# The charge neutrality level from the line of barrier against work function

## The claim and the premises

**Student:** Suppose the n-type barriers of several metals on one semiconductor follow a straight line in the metal work function,

$$\phi_{Bn}=S\phi_M+b. \tag{1}$$

That gives me a slope and an intercept. How can they locate an energy level inside the gap?

**Lecturer:** Through a model that predicts both. We will find that the charge neutrality level lies $(b+S\chi)/(1-S)$ below the conduction band edge, where $\chi$ is the electron affinity. Take the elementary charge $e$ positive, and treat work functions, affinities and barriers as energies. The contact is planar and in equilibrium at temperature $T$, with one Fermi level $E_F$. There are five premises.

1. The metal fills $x<-\delta$ and carries its charge on its surface. The semiconductor fills $x>0$. Between them lies a charge-free layer of thickness $\delta$ and relative permittivity $\varepsilon_i$.
2. The local vacuum level is $E_{vac}=\text{const}-eV(x)$, with $V$ the electrostatic potential. It lies $\phi_M$ above $E_F$ at the metal surface and $\chi$ above the conduction band edge at the semiconductor surface. Making the contact changes neither number.
3. A sheet of interface states sits at $x=0$, with a constant density $D$ per unit area and energy, spin included, across the gap $E_g=E_c-E_v$. States below an energy $E_{CNL}$ are donors, positive when empty. States above it are acceptors, negative when filled. The sheet is therefore neutral when filled up to $E_{CNL}$, the charge neutrality level.
4. The semiconductor has relative permittivity $\varepsilon_s$ and a uniform density $N_D$ of ionised donors. It has no mobile carriers for $0<x<W$. Beyond $W$ it is neutral and field-free, and its conduction band edge lies $\xi$ above $E_F$.
5. Within one series of contacts, changing the metal changes $\phi_M$ and leaves $\chi$, $D$, $\delta$, $\varepsilon_i$, the doping and the position of $E_{CNL}$ in the gap unchanged.

The symbols $E_c$, $E_v$ and $E_{CNL}$ mean the values at $x=0$. Define

$$\phi_{Bn}=E_c-E_F,\qquad \phi_0=E_c-E_{CNL}.$$

The barrier so defined contains no image-force lowering. We work in the range $0\le\xi\le\phi_{Bn}\le E_g$.

**Student:** Premise 2 seems to settle the barrier already. The vacuum level is $\phi_M$ above $E_F$ and $\chi$ above $E_c$, so $\phi_{Bn}=\phi_M-\chi$.

**Lecturer:** That is the Schottky–Mott rule, and to get it you set the vacuum levels on the two sides of the layer equal. A field in the layer makes them differ. To find that field we need the charges.

## The charges

**Lecturer:** Let $f(E)=1/(1+e^{(E-E_F)/k_BT})$ be the occupation; an $e$ carrying an energy ratio as exponent is the exponential. Empty donors count positive and filled acceptors negative, so the sheet carries, per unit area,

$$Q_{it}=eD\left[\int_{E_v}^{E_{CNL}}(1-f)\,dE-\int_{E_{CNL}}^{E_c}f\,dE\right]=eD\left[E_{CNL}-E_v-\int_{E_v}^{E_c}f\,dE\right].$$

**Student:** If you now replace $f$ by a step, you have a result for zero temperature.

**Lecturer:** Then keep $f$. Its antiderivative is $-k_BT\ln(1+e^{-(E-E_F)/k_BT})$. At the lower limit use $\ln(1+e^u)=u+\ln(1+e^{-u})$, with $E_F-E_v=E_g-\phi_{Bn}$. The last integral becomes $E_F-E_v+\theta$, where

$$\theta=k_BT\ln\frac{1+e^{-(E_g-\phi_{Bn})/k_BT}}{1+e^{-\phi_{Bn}/k_BT}}. \tag{2}$$

Since $E_{CNL}-E_F=\phi_{Bn}-\phi_0$,

$$Q_{it}=eD\,(\phi_{Bn}-\phi_0-\theta). \tag{3}$$

All the temperature dependence is in $\theta$. Let $g$ be the distance from $E_F$ to the nearer band edge. The logarithms of the numerator and the denominator in (2) both lie between zero and $e^{-g/k_BT}$, because $\ln(1+u)\le u$. Hence

$$|\theta|\le k_BT\,e^{-g/k_BT}. \tag{4}$$

**Student:** The depleted donors are charged too.

**Lecturer:** They contribute $Q_{sc}=eN_DW$. By Gauss's law the field in the depleted region has magnitude $eN_D(W-x)/\varepsilon_s\varepsilon_0$. Integrating from $0$ to $W$ and multiplying by $e$ gives the band bending, $\phi_{Bn}-\xi=e^2N_DW^2/2\varepsilon_s\varepsilon_0$. Eliminating $W$,

$$Q_{sc}=\sqrt{2\varepsilon_s\varepsilon_0N_D(\phi_{Bn}-\xi)}. \tag{5}$$

The field vanishes deep in both the metal and the semiconductor, so the total charge is zero and the metal carries $Q_M=-(Q_{it}+Q_{sc})$.

## From the charges to the line

**Lecturer:** In the layer the field along $+x$ is $F=Q_M/\varepsilon_i\varepsilon_0$. Premise 2 gives $dE_{vac}/dx=eF$, so the vacuum level changes by $eF\delta$ across the layer. It starts at $E_F+\phi_M$ and ends at $E_F+\phi_{Bn}+\chi$. Therefore

$$\phi_M-\chi-\phi_{Bn}=\frac{e\delta}{\varepsilon_i\varepsilon_0}\,(Q_{it}+Q_{sc}). \tag{6}$$

**Student:** Let me check the sign. Positive charge on the semiconductor side lowers an electron's energy there. That pulls $E_c$ down towards $E_F$ and makes the barrier smaller than $\phi_M-\chi$, as (6) says.

**Lecturer:** Yes. Now introduce

$$\gamma=\frac{e^2D\delta}{\varepsilon_i\varepsilon_0},\qquad \Delta=\frac{e\delta\,Q_{sc}}{\varepsilon_i\varepsilon_0},\qquad S=\frac{1}{1+\gamma}.$$

Here $\gamma$ is a pure number and $\Delta$ is an energy. Inserting (3) into (6) gives

$$\phi_M-\chi-\phi_{Bn}=\gamma\,(\phi_{Bn}-\phi_0-\theta)+\Delta. \tag{7}$$

Collect the terms in $\phi_{Bn}$, divide by $1+\gamma$ and use $\gamma S=1-S$:

$$\phi_{Bn}=S(\phi_M-\chi)+(1-S)\phi_0+(1-S)\theta-S\Delta. \tag{8}$$

**Student:** That is no straight line. Both $\theta$ and $\Delta$ depend on the barrier you are solving for.

**Lecturer:** They do, but both are bounded. For $\theta$ we have (4). In our range $\phi_{Bn}-\xi\le E_g$, so (5) gives

$$0\le\Delta\le\Delta_{max}=\frac{e\delta}{\varepsilon_i\varepsilon_0}\sqrt{2\varepsilon_s\varepsilon_0N_DE_g}. \tag{9}$$

The *linear pinning model* is defined by dropping the last two terms of (8):

$$\phi_{Bn}=S(\phi_M-\chi)+(1-S)\phi_0. \tag{10}$$

It differs from the solution of (8) by at most $(1-S)|\theta|+S\Delta_{max}$. It makes the barrier a weighted mean of the Schottky–Mott value and $\phi_0$. For $D=0$ we have $S=1$ and recover your rule. For $D\to\infty$ we have $S\to0$, and the Fermi level is pinned at $E_{CNL}$ whatever the metal.

## Reading the level from the line

**Lecturer:** By premise 5, the quantities $S$, $\chi$ and $\phi_0$ are constant along a series. If (1) and (10) agree at two different work functions, their slopes and intercepts agree. So the fitted slope is the $S$ of the model, and

$$b=(1-S)\phi_0-S\chi.$$

For $S\ne1$ we can solve for $\phi_0$:

$$\boxed{E_c-E_{CNL}=\frac{b+S\chi}{1-S}} \tag{11}$$

Measured from the valence band, the level is at $E_{CNL}-E_v=E_g-\phi_0$.

**Student:** I know neither $D$ nor the thickness of your layer. How can the answer do without them?

**Lecturer:** They enter (10) through the single combination $\gamma$, and the slope has measured it: $\gamma=(1-S)/S$. You need a value of $\delta/\varepsilon_i$ if you want the density itself,

$$D=\frac{1-S}{S}\,\frac{\varepsilon_i\varepsilon_0}{e^2\delta}, \tag{12}$$

but you do not need it for the level.

**Student:** And at $S=1$ your formula divides by zero.

**Lecturer:** There $b=-\chi$, so the numerator vanishes too. Equation (10) then contains no $\phi_0$, and the line holds no information about it. At the other end, $S\to0$, formula (11) reduces to $\phi_0=b$.

## The common crossing point

**Lecturer:** Subtract $\phi_0$ from both sides of (10):

$$\phi_{Bn}-\phi_0=S\,(\phi_M-\phi^*),\qquad \boxed{\phi^*=\chi+E_c-E_{CNL}} \tag{13}$$

Take two series with the same $\chi$ and $\phi_0$ but different slopes $S_1$ and $S_2$, because $D$ or the layer differs. Their barriers differ by $(S_1-S_2)(\phi_M-\phi^*)$. This vanishes at $\phi_M=\phi^*$ and nowhere else. The point $(\phi^*,\phi_0)$ does not involve the slope, so all such lines pass through it.

**Student:** Why should a large density of states and a small one give the same barrier for that metal?

**Lecturer:** Because for that metal the states carry no charge. Put (13) into (3), with $\theta$ dropped:

$$Q_{it}=eDS\,(\phi_M-\phi^*).$$

The energy $\phi^*$ is the depth of the neutrality level below the vacuum level. In the linear model, which drops $\theta$ and the step $\Delta$ due to the depletion charge, a metal with that work function has its Fermi level at $E_{CNL}$. The sheet of interface states is then neutral for every $D$, so $D$ drops out.

The Schottky–Mott line is the member of the family with $S=1$. This gives (11) a geometrical meaning: intersect your line with $\phi_{Bn}=\phi_M-\chi$. The two meet at $\phi_M=(b+\chi)/(1-S)$, and subtracting $\chi$ gives the height $(b+S\chi)/(1-S)$.

**Student:** Any two lines of different slope cross somewhere. A crossing of two series tests nothing.

**Lecturer:** Two lines alone determine the parameters. From (13), $b=\phi_0-S\phi^*$. Writing this for both series and solving gives

$$\phi^*=\frac{b_2-b_1}{S_1-S_2},\qquad \phi_0=\frac{S_1b_2-S_2b_1}{S_1-S_2},$$

and then $\chi=\phi^*-\phi_0$. The test comes with an independent value of $\chi$, or with a third series, which must pass through the same point.

**Student:** Suppose that whatever changed the slope also moved the neutrality level.

**Lecturer:** Then the condition of the statement is broken. If the second series has $\phi_0+d$ in place of $\phi_0$, its line rises by $(1-S_2)d$, and the crossing moves to

$$\phi_M=\phi^*+\frac{(1-S_2)\,d}{S_1-S_2}.$$

In the statement that all lines for one semiconductor cross at one point, "one semiconductor" means one $\chi$ and one $\phi_0$.

**Student:** Does the crossing survive the depletion charge you dropped?

**Lecturer:** Keep $\Delta$ in (7), leave out $\theta$, and set $\phi_{Bn}=\phi_0$, assuming $\phi_0\ge\xi$. The term in $\gamma$ vanishes and leaves

$$\phi_M=\phi^*+\Delta(\phi_0). \tag{14}$$

Curves with different $D$ but the same doping and the same $\delta/\varepsilon_i$ therefore still share a point at height $\phi_0$. It is displaced along the work-function axis by at most $\Delta_{max}$. If $\delta/\varepsilon_i$ differs too, each curve reaches $\phi_0$ with its own displacement.

## What the line can and cannot fix

**Student:** At least a straight line confirms that the level is independent of the metal?

**Lecturer:** It does not. Suppose, against premise 5, that $\phi_0=a+t\phi_M$ with constants $a$ and $t\ne1$. Equation (10) is still straight, with slope $S+(1-S)t$ and intercept $(1-S)a-S\chi$. Feed these into (11). The numerator is $(1-S)(a+t\chi)$ and the denominator is $(1-S)(1-t)$, so you obtain $(a+t\chi)/(1-t)$. That is the level for the particular metal that satisfies $\phi_M-\chi=a+t\phi_M$. To assign it to the whole series you need premise 5.

**Student:** I also have to supply $\chi$ from elsewhere. What if it is wrong?

**Lecturer:** Formula (11) is linear in $\chi$, so at fixed $S$ and $b$

$$\frac{\partial\phi_0}{\partial\chi}=\frac{S}{1-S},\qquad \frac{\partial\phi^*}{\partial\chi}=\frac{1}{1-S}. \tag{15}$$

For $S<1/2$ the error in the level is smaller than the error in the affinity. The crossing work function inherits the whole error and somewhat more.

**Student:** The intercept worries me more. It is an extrapolation to zero work function, far from any reading.

**Lecturer:** Its error is tied to that of the slope, so we must propagate them together. Let there be $n$ readings $y_k$ at known work functions $m_k$, with means $\bar y$ and $\bar m$, and put $Z=\sum_k(m_k-\bar m)^2$. Setting the derivatives of $\sum_k(y_k-Sm_k-b)^2$ with respect to $b$ and $S$ to zero gives

$$b=\bar y-S\bar m,\qquad S=\frac1Z\sum_k(m_k-\bar m)\,y_k. \tag{16}$$

The height of the fitted line at $\phi^*$ is $\bar y+S(\phi^*-\bar m)=\sum_kw_ky_k$, with weights

$$w_k=\frac1n+\frac{(\phi^*-\bar m)(m_k-\bar m)}{Z}.$$

Now change each reading by $r_k$, and call the new slope $S'$. The new line is $\phi_0+\sum_kw_kr_k+S'(\phi_M-\phi^*)$, where $\phi_0$ and $\phi^*$ keep their old values. The Schottky–Mott line is $\phi_0+(\phi_M-\phi^*)$. The height of their intersection is the new estimate $\phi_0'$, so

$$\phi_0'-\phi_0=\frac{\sum_kw_kr_k}{1-S'}. \tag{17}$$

The deviations $m_k-\bar m$ sum to zero, which gives $\sum_kw_k=1$ and $\sum_kw_k^2=1/n+(\phi^*-\bar m)^2/Z$. Let the $r_k$ be independent errors of zero mean and standard deviation $\sigma$. To first order in them we may put $S'=S$, and the standard deviation of the level is

$$\sigma_0=\frac{\sigma}{1-S}\sqrt{\frac1n+\frac{(\phi^*-\bar m)^2}{Z}}. \tag{18}$$

What enters is the distance of your metals from the crossing point. Their distance from zero work function has dropped out.

## A numerical illustration

**Student:** Put numbers to it for metals on n-GaAs.

**Lecturer:** We use a model of such contacts at 300 K. The compiled values for GaAs are a gap of 1.42 eV (Wing 2021) and a static dielectric constant of 12.87 (Rakita 2019). The assumed parameters are an affinity of 4.1 eV, a layer of thickness 0.5 nm and relative permittivity 2, a donor density of 10¹⁶ cm⁻³, and $\xi$ = 0.1 eV. The barriers below are made-up readings for five model metals, each with a standard deviation of 0.01 eV. The results thus belong to the model and are no determination for GaAs.

| $m_k$ (eV) | Reading $y_k$ (eV) | Fitted line (eV) |
|---|---|---|
| 4.2 | 0.78 | 0.784 |
| 4.5 | 0.82 | 0.815 |
| 4.8 | 0.85 | 0.846 |
| 5.1 | 0.87 | 0.877 |
| 5.4 | 0.91 | 0.908 |

Equation (16) gives $S$ = 0.1033 and $b$ = 0.350 eV.

**Student:** The slope is about a tenth. Surely I can treat that as complete pinning and take $b$ for the level.

**Lecturer:** No, because the slope multiplies the affinity. The product $S\chi$ = 0.424 eV is larger than $b$ itself. Formula (11) gives $E_c-E_{CNL}$ = 0.863 eV, and (13) puts the crossing at $\phi^*$ = 4.963 eV, within the span of our metals. With the assumed layer, (12) gives $D$ = 1.9 × 10¹⁴ cm⁻² eV⁻¹.

Now divide that density by three and by ten, keeping everything else. Each row below uses its own $S=1/(1+\gamma)$ and $b=(1-S)\phi_0-S\chi$ in (1).

| Density | $S$ | $b$ (eV) | Barrier, first metal (eV) | Barrier at $\phi^*$ (eV) |
|---|---|---|---|---|
| $D$ | 0.103 | 0.350 | 0.784 | 0.863 |
| $D/3$ | 0.257 | -0.412 | 0.667 | 0.863 |
| $D/10$ | 0.535 | -1.794 | 0.454 | 0.863 |

The three lines give different barriers for the first metal and the same barrier at $\phi^*$.

The metal work function $\phi_M$ runs along the horizontal axis of the figure, which shows these three lines, the five readings and the Schottky–Mott line, with $\chi$ = 4.1 eV and $\phi_0$ = 0.863 eV held fixed. As the density of states falls, the line turns about the point $(\phi^*,\phi_0)$ towards the Schottky–Mott line. The fitted line meets the Schottky–Mott line at $\phi^*$ = 4.963 eV, and the height of that intersection is the depth of the neutrality level below the conduction band edge.

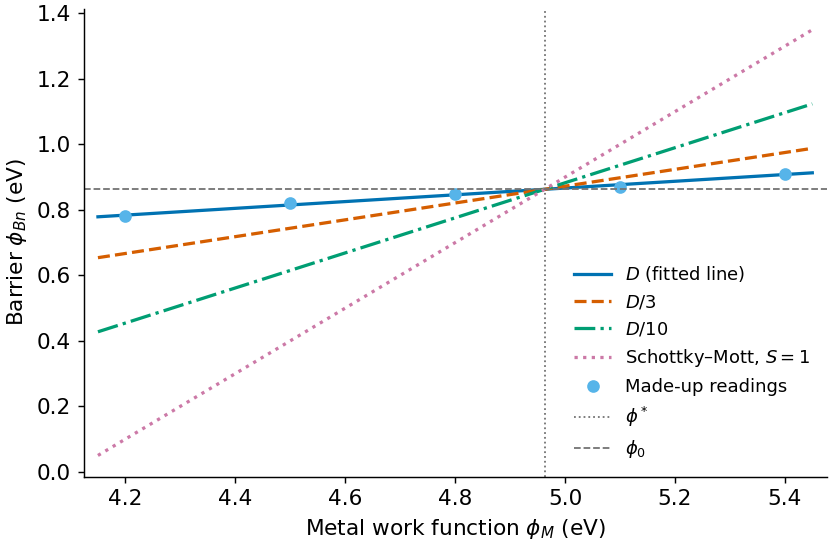

**Student:** You still owe me the size of the two terms you dropped.

**Lecturer:** Over the five fitted barriers, the largest value of the bound (4) on $|\theta|$ is 6.5 × 10⁻¹¹ eV. Equation (9) gives $\Delta_{max}$ = 20.3 meV, so the depletion term in (8) is at most 2.1 meV. By (14) it displaces the crossing by 14.9 meV in work function.

To see its effect on the level, take our $\phi_0$ and $D$ as true, solve the full equation (7) for each metal, fit a line to those barriers and apply (11). The level comes back with $\phi_0$ too small by 1.7 meV, in agreement with (17). That is less than the scatter from the readings, for which (18) gives $\sigma_0$ = 5.3 meV.

**Student:** And the assumed affinity?

**Lecturer:** By (15), raising it by 0.1 eV raises $\phi_0$ by 12 meV, the largest of these three effects. For the affinity we assumed, the neutrality level of the model lies 0.863 ± 0.005 eV below the conduction band edge, or 0.557 eV above the valence band edge, and its lines of every slope cross at a work function of 4.96 eV.